# Nu-property of the kernel data-description boundary

## Statement

Let $n$ training wafers have sensor records $x_1,\dots,x_n$. Let $k$ be a positive-definite kernel with feature map $\varphi$ into a real Hilbert space $\mathcal H$, so that $k(x,y)=\langle\varphi(x),\varphi(y)\rangle$. Support vector data description chooses a centre $a\in\mathcal H$, a radius $R\ge 0$ and slacks $\xi_i$ by solving

$$
\min_{a,R,\xi}\; R^2+C\sum_{i=1}^n\xi_i
\quad\text{subject to}\quad
\|\varphi(x_i)-a\|^2\le R^2+\xi_i,\quad \xi_i\ge 0,
\qquad C=\frac{1}{\nu n},\quad \nu>0 .
$$

Write $D_i=\|\varphi(x_i)-a\|^2$. Wafer $i$ is strictly outside the boundary if $D_i>R^2$, on it if $D_i=R^2$, and strictly inside if $D_i<R^2$. Wafer $i$ is a support vector if the Lagrange multiplier $\alpha_i$ of its distance constraint is positive. Let $n_{\rm out}$, $n_{\rm on}$ and $n_{\rm SV}$ count the wafers strictly outside, the wafers on the boundary and the support vectors.

**Nu-property.** For every optimal solution with $R>0$, and every choice of its multipliers,

$$
\boxed{\;\frac{n_{\rm out}}{n}\;\le\;\nu\;\le\;\frac{n_{\rm SV}}{n}\;}
$$

Moreover, $n_{\rm SV}\le n_{\rm out}+n_{\rm on}$, so the fraction of wafers on or outside the boundary is at least $\nu$.

The premises are the optimisation problem, its penalty and the nonzero optimal radius. No probability model for the sensor records enters, and the fractions refer to the training wafers.

## Proof

### Step 1: a convex form of the problem

Put $s=R^2$. Since $R\ge0$, each radius corresponds to one $s\ge0$, and the problem becomes

$$
\min_{a,s,\xi}\; s+C\sum_i\xi_i
\quad\text{subject to}\quad
D_i(a)-s-\xi_i\le0,\quad -\xi_i\le0,\quad -s\le0 .
$$

The objective is linear. The function $D_i(a)=\|\varphi(x_i)-a\|^2$ is convex in $a$, and the other terms of the constraints are linear, so every constraint function is convex in $(a,s,\xi)$.

There is also a point at which every constraint holds strictly. Take $a=0$, $s=1$ and $\xi_i=1+\|\varphi(x_i)\|^2$. Then

$$
D_i-s-\xi_i=\|\varphi(x_i)\|^2-1-1-\|\varphi(x_i)\|^2=-2<0,
$$

while $\xi_i>0$ and $s>0$.

### Step 2: the multipliers

The Lagrange multiplier theorem for convex problems applies to finitely many convex constraints on a real vector space when a strictly feasible point exists. It gives, for an optimal solution, multipliers $\alpha_i\ge0$, $\gamma_i\ge0$ and $\mu\ge0$ with two properties. First, the solution minimises

$$
L=s+C\sum_i\xi_i+\sum_i\alpha_i\,(D_i-s-\xi_i)-\sum_i\gamma_i\xi_i-\mu s
$$

over all $a\in\mathcal H$, $s\in\mathbb R$ and $\xi\in\mathbb R^n$, without constraints. Second, each multiplier times its constraint function vanishes at the solution:

$$
\alpha_i\,(D_i-s-\xi_i)=0,\qquad \gamma_i\xi_i=0,\qquad \mu s=0 .
$$

### Step 3: the sum and the upper limit of the weights

Collecting the terms in $s$ and in each $\xi_i$ gives

$$
L=s\Bigl(1-\sum_i\alpha_i-\mu\Bigr)+\sum_i\xi_i\,(C-\alpha_i-\gamma_i)+\sum_i\alpha_i D_i(a).
$$

The variables $s$ and $\xi_i$ run over the whole real line. If one of their coefficients were nonzero, $L$ could be made arbitrarily negative, and it would have no minimum. Hence

$$
\sum_i\alpha_i=1-\mu,\qquad \alpha_i+\gamma_i=C .
$$

The optimal radius is nonzero, so $s>0$, and $\mu s=0$ gives $\mu=0$. With $\gamma_i\ge0$ this yields

$$
\sum_{i=1}^n\alpha_i=1,\qquad 0\le\alpha_i\le C=\frac{1}{\nu n}.
$$

Summing the upper limits gives $1\le nC=1/\nu$. A nonzero optimal radius therefore implies $\nu\le1$.

### Step 4: the centre

The centre minimises the remaining term $\sum_i\alpha_iD_i(a)$. Put $\bar a=\sum_i\alpha_i\varphi(x_i)$. Because the weights sum to one,

$$
\sum_i\alpha_i\|\varphi(x_i)-a\|^2
=\sum_i\alpha_i\|\varphi(x_i)-\bar a\|^2+\|a-\bar a\|^2 ,
$$

where the cross term vanishes since $\sum_i\alpha_i(\varphi(x_i)-\bar a)=0$. The minimum lies at $a=\bar a$, so

$$
a=\sum_i\alpha_i\varphi(x_i).
$$

The squared distance of any record $x$ from the centre then needs the kernel alone:

$$
D(x)=k(x,x)-2\sum_i\alpha_i k(x_i,x)+\sum_{i,j}\alpha_i\alpha_j k(x_i,x_j).
$$

### Step 5: weights and positions

**Strictly outside.** If $D_i>s$, the distance constraint requires $\xi_i\ge D_i-s>0$. Then $\gamma_i\xi_i=0$ gives $\gamma_i=0$, and $\alpha_i+\gamma_i=C$ gives $\alpha_i=C$.

**Strictly inside.** If $D_i<s$, then $D_i-s-\xi_i<0$ because $\xi_i\ge0$. The product condition gives $\alpha_i=0$.

**Intermediate weight.** If $0<\alpha_i<C$, then $\gamma_i=C-\alpha_i>0$, so $\xi_i=0$. Since $\alpha_i>0$, also $D_i=s+\xi_i=s$, and the wafer is on the boundary.

Every strictly outside wafer is thus a support vector of weight $C$, and no strictly inside wafer is a support vector. This proves $n_{\rm SV}\le n_{\rm out}+n_{\rm on}$.

### Step 6: counting

The strictly outside wafers carry total weight $n_{\rm out}C$. All weights are nonnegative and sum to one, so

$$
n_{\rm out}C=\sum_{i\,\text{outside}}\alpha_i\le\sum_i\alpha_i=1
\quad\Longrightarrow\quad
n_{\rm out}\le\frac1C=\nu n .
$$

The support vectors carry the whole weight, and each carries at most $C$, so

$$
1=\sum_{i\,\text{SV}}\alpha_i\le n_{\rm SV}C
\quad\Longrightarrow\quad
n_{\rm SV}\ge\frac1C=\nu n .
$$

Division by $n$ gives the two stated inequalities. $\blacksquare$

## Equality and the role of the radius

The first inequality is an equality precisely when the strictly outside wafers carry the whole weight. The second is an equality precisely when every support vector has weight $C$. Since $n_{\rm out}$ and $n_{\rm SV}$ are integers, both inequalities are strict whenever $\nu n$ is not an integer. Some support vector then has a weight strictly between 0 and $C$, and by Step 5 it lies on the boundary.

The nonzero radius entered in Step 3, where it set $\mu=0$. For $R=0$ that step gives $\sum_i\alpha_i=1-\mu\le1$. The count of outside wafers still goes through, whereas the count of support vectors lacks the equality on which it rests.

## A criterion for optimality

The conditions found above also suffice for optimality. Suppose $a$, $s>0$ and $\xi$ are feasible, and suppose weights $\alpha_i,\gamma_i\ge0$ satisfy

$$
\sum_i\alpha_i=1,\quad \alpha_i+\gamma_i=C,\quad a=\sum_i\alpha_i\varphi(x_i),\quad
\alpha_i(D_i-s-\xi_i)=0,\quad \gamma_i\xi_i=0 .
$$

With $\mu=0$, the coefficients of $s$ and $\xi_i$ in $L$ vanish, and Step 4 shows that this point minimises $L$. At any feasible point the constraint terms in $L$ are nonpositive, so the objective there is at least $L$, which is at least the minimum of $L$. At the proposed point the constraint terms vanish, and the objective equals that minimum. The point is therefore optimal, with

$$
R^2+C\sum_i\xi_i=\sum_i\alpha_iD_i .
$$

## Numerical illustration: 400 etch wafers

For $n$ = 400 and $\nu$ = 0.01, the penalty is $C$ = 0.25 and $\nu n$ = 4. With a nonzero optimal radius, at most 4 training wafers are strictly outside the boundary, and at least 4 are support vectors. A made-up data set shows both counts in a complete solution.

**Data.** Each wafer has one dimensionless etch reading $x$. Three wafers have the readings $-p$, $q$ and $r$, with $p$ = 3, $q$ = 1.4 and $r$ = 1.8. The other 397 readings are evenly spaced from $-1$ to $1$, both ends included.

**Kernel.** The model uses the Gaussian kernel $k(x,y)=e^{-(x-y)^2/(2\sigma^2)}$ with an assumed width $\sigma$ = 6, in the units of the reading. Its feature map can be written as a function of $t$,

$$
\varphi(x)(t)=\Bigl(\frac{2}{\pi}\Bigr)^{1/4}\sigma^{-1/2}\,e^{-(t-x)^2/\sigma^2},
$$

with the inner product $\int_{-\infty}^{\infty}\varphi(x)(t)\,\varphi(y)(t)\,dt$. Indeed $(t-x)^2+(t-y)^2=2\bigl(t-\tfrac{x+y}{2}\bigr)^2+\tfrac12(x-y)^2$, and $\int_{-\infty}^{\infty} e^{-2t^2/\sigma^2}dt=\sigma\sqrt{\pi/2}$ cancels the prefactor.

**Trial weights.** Give the three separate wafers weight $C$ each. Give the wafer at $-1$ weight $u$ and the wafer at $1$ weight $C-u$, and all others weight zero. The sum is $4C=1$. Define

$$
g(x)=C\,[k(x,-p)+k(x,q)+k(x,r)],\qquad \kappa=k(-1,1)=e^{-2/\sigma^2},
$$

$$
f(x)=\sum_i\alpha_ik(x_i,x)=g(x)+u\,k(x,-1)+(C-u)\,k(x,1).
$$

Since $k(x,x)=1$, the squared distance is $D(x)=1-2f(x)+Q$ with $Q=\sum_i\alpha_i f(x_i)$. The wafers at $-1$ and $1$ are equally far from the centre if $f(-1)=f(1)$, that is,

$$
g(-1)-g(1)+(2u-C)(1-\kappa)=0
\quad\Longrightarrow\quad
u=\frac C2+\frac{g(1)-g(-1)}{2(1-\kappa)} .
$$

This gives $u$ = 0.180 and $C-u$ = 0.0700, both between 0 and $C$.

**Positions.** The second derivative of $f$ is

$$
f''(x)=\sum_i\alpha_i\,k(x_i,x)\left[\frac{(x-x_i)^2}{\sigma^4}-\frac1{\sigma^2}\right].
$$

All readings lie in an interval of length $p+r$ = 4.8, which is less than $\sigma$. Every bracket is therefore negative on that interval, and $f$ is strictly concave there. Because $f(-1)=f(1)$, $f$ is larger than this common value between $-1$ and $1$ and smaller beyond them. With $R^2=D(1)$, the readings between $-1$ and $1$ are strictly inside, and $-p$, $q$ and $r$ are strictly outside. The radius is nonzero, since the inside wafers have $0\le D<R^2$.

Step 5 can be read off the squared distance $D(x)$, plotted here against the reading for $\sigma$ = 6, $n$ = 400 and $\nu$ = 0.01. The curve lies below $R^2$ = 0.0308 only between the two boundary wafers, whose weights are between 0 and $C$. The three wafers of weight $C$ lie above that level.

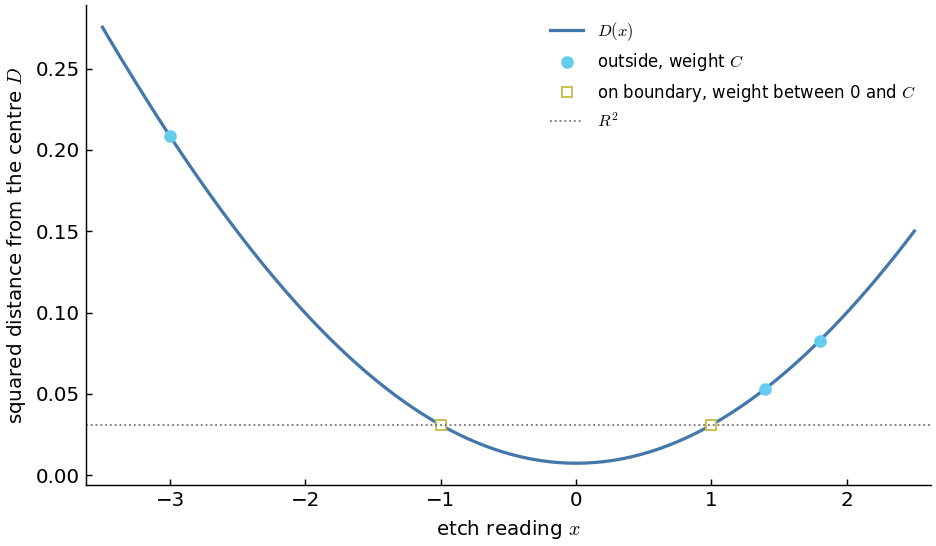

| Reading | Wafers | Weight of each | $D$ | Position |
|---|---:|---:|---:|---|
| $-p$ | 1 | 0.25 | 0.208 | outside |
| $q$ | 1 | 0.25 | 0.0532 | outside |
| $r$ | 1 | 0.25 | 0.0826 | outside |
| $-1$ | 1 | 0.180 | 0.0308 | on boundary |
| $1$ | 1 | 0.0700 | 0.0308 | on boundary |
| between $-1$ and $1$ | 395 | 0 | below $R^2$ | inside |

**Optimality.** Set $\xi_i=D_i-R^2$ for the three outside wafers and $\xi_i=0$ for the rest, with $\gamma_i=C-\alpha_i$. All conditions of the criterion hold, so this is an optimal solution. Its objective is $R^2+C\sum_i\xi_i$ = 0.0938, equal to $\sum_i\alpha_iD_i=1-Q$.

**Result.** Three wafers are strictly outside and five are support vectors. The fractions are 0.0075 and 0.0125, and they enclose $\nu$ = 0.01:

$$
\frac{n_{\rm out}}n=\frac3n<\nu<\frac5n=\frac{n_{\rm SV}}n .
$$